Why an eigenvalue gives an energy difference. Let E(n) be the energy of a density functional when one orbital holds n electrons, 0 ≤ n ≤ 1, with the other occupations fixed and the orbitals made stationary at each n. Primes denote derivatives with respect to the argument. Stationarity removes the orbital response from the first derivative and leaves Janak's theorem, E′(n) = ε(n), where ε is the eigenvalue of that orbital. Hence

E(1) − E(0) = ∫₀¹ ε(n) dn. (1)

Where the 1/24 comes from. Suppose the Taylor series of ε about n = 1/2 converges uniformly on the interval. Odd powers of n − 1/2 integrate to zero, while the second and fourth powers give 1/12 and 1/80. Division by 2! and 4! yields

E(1) − E(0) = ε(1/2) + ε″(1/2)/24 + ε⁗(1/2)/1920 + … (2)

If E is quadratic, ε is linear, and Slater's transition-state value ε(1/2) is exact.

Where the 2/3 comes from. Replace the integral (1) by (1 − w)ε(0) + wε(p). Requiring the correct integrals of n and n² gives wp = 1/2 and wp² = 1/3, so p = 2/3 and w = 3/4. For n³ this rule returns 2/9 instead of 1/4, a deficit of 1/36. For E of degree four or less, ε‴ is constant and

E(1) − E(0) = [ε(0) + 3ε(2/3)]/4 + ε‴/216. (3)

The generalized rule, the first term on the right, is therefore exact for cubic E.

One basis function is enough. Take a normalized orbital ζ^(3/2) φ(ζr), bound to a point charge, with a variable dimensionless scale ζ. Let the functional consist of kinetic, attraction and Hartree energies, which scale as ζ², ζ and ζ:

E(n, ζ) = n(Tζ² − Vζ) + Jn²ζ/2. (4)

The constants T, V and J are positive energies, with V > J/2. For n > 0 the minimum lies at ζ(n) = (V − Jn/2)/(2T), and ζ(0) is defined as the limit. Substitution gives a cubic:

E(n) = −n(V − Jn/2)²/(4T).

The eigenvalue is the partial derivative of (4) at fixed ζ, namely Tζ² − Vζ + Jnζ. At the minimum it becomes

ε(n) = −(V − Jn/2)(V − 3Jn/2)/(4T),

which equals E′(n), as Janak's theorem requires.

The error term in closed form. The two sides of Slater's rule are

E(1) − E(0) = −(V² − VJ + J²/4)/(4T),
ε(1/2) = −(V² − VJ + 3J²/16)/(4T).

Since ε″ = −3J²/(8T), their difference is

E(1) − E(0) − ε(1/2) = −J²/(64T) = ε″/24. (5)

The series (2) thus ends after its second term. At frozen ζ the energy (4) is quadratic in n and the rule has no error, so (5) comes from orbital relaxation: ε″ = (3/2)Jζ′.

Numbers. Assume the model parameters T = 10 eV, V = 20 eV and J = 3 eV. Then E(1) − E(0) = -8.556 eV, whereas ε(1/2) = -8.542 eV; the difference (5) is −14.1 meV. From ε(0) = -10.000 eV and ε(2/3) = -8.075 eV the generalized rule gives -8.556 eV, the full energy difference.

Excitations follow a path. Move charge from orbital i to orbital a along n_i = 1 − s, n_a = s. Janak's theorem gives dE/ds = ε_a − ε_i ≡ D(s). Under the condition of (2), now imposed on D, the excitation energy is

Ω = D(1/2) + D″(1/2)/24 + … (6)

So ε_a − ε_i at n_i = n_a = 1/2 equals Ω when E is quadratic along the path.

Which gap is obtained. Let the model orbital be the valence level i. Add a conduction level a with no self-interaction and a coupling W independent of ζ:

E₂(n_i, n_a) = E(n_i) + e n_a + W n_i n_a.

Then ε_i = ε(n_i) + W n_a and ε_a = e + W n_i. Because E(0) = 0, the fundamental gap and the neutral excitation energy are

G = E₂(1, 1) + E₂(0, 0) − 2E₂(1, 0) = e + W − E(1),
Ω = E₂(0, 1) − E₂(1, 0) = G − W.

Define the DFT-1/2 gap by moving the valence level from ε(1) to ε(1/2) while the conduction level keeps its ground-state value e + W. This changes the eigenvalue gap by J(16V − 9J)/(64T), to G − J²/(64T). Half-occupying both levels at once gives instead D(1/2) = e − ε(1/2) = Ω − J²/(64T), in agreement with (6), since D″ = −ε″. The two prescriptions differ by the electron–hole binding energy W.

A model on the scale of GaN. Fix e and W by identifying G with the compiled GaN gap of 3.44 eV (Wing 2021) and W with the compiled exciton binding energy of 0.0204 eV (Yang 2013). With the assumed T, V and J, the model's results are:

Ground-state eigenvalue gap: 2.053 eV
DFT-1/2 opening: 1.373 eV
DFT-1/2 gap: 3.426 eV
Both levels half occupied: 3.406 eV
Excitation energy Ω: 3.420 eV

Moving the valence level from ε(1) to ε(1/2) removes the part of the gap error that is linear in J. The plot shows both eigenvalue gaps against J at fixed T = 10 eV and V = 20 eV, with e chosen at each J to keep G = 3.44 eV. The ground-state gap falls almost linearly as J grows, while the DFT-1/2 gap lies below G by only the relaxation term J²/(64T), which is 14.1 meV at the assumed J = 3 eV.

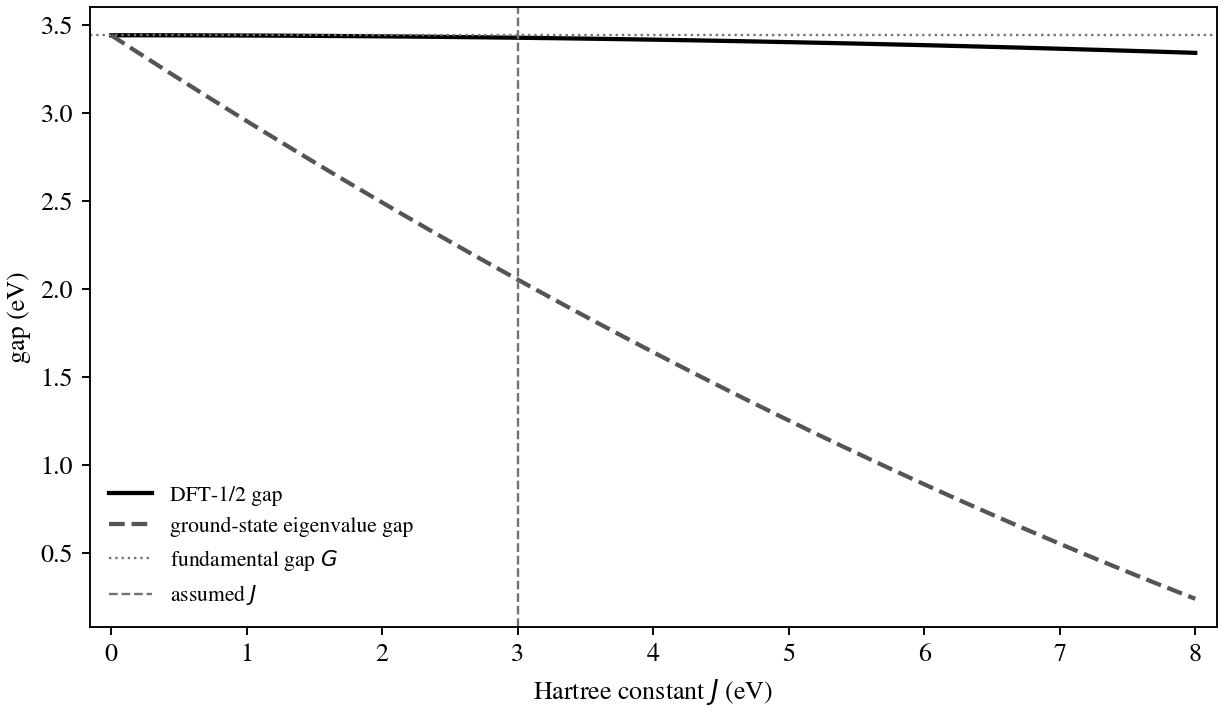

Smoothness matters. Local-density exchange for a lone frozen orbital contributes −Cn^(4/3) to E, with C constant. Its eigenvalue contribution, −(4/3)Cn^(1/3), is not differentiable at n = 0. Slater's rule returns (4/3)(1/2)^(1/3) = 1.058 times the true contribution −C, and the generalized rule returns (2/3)^(1/3) = 0.874 times it. For this term the generalized rule has the larger error.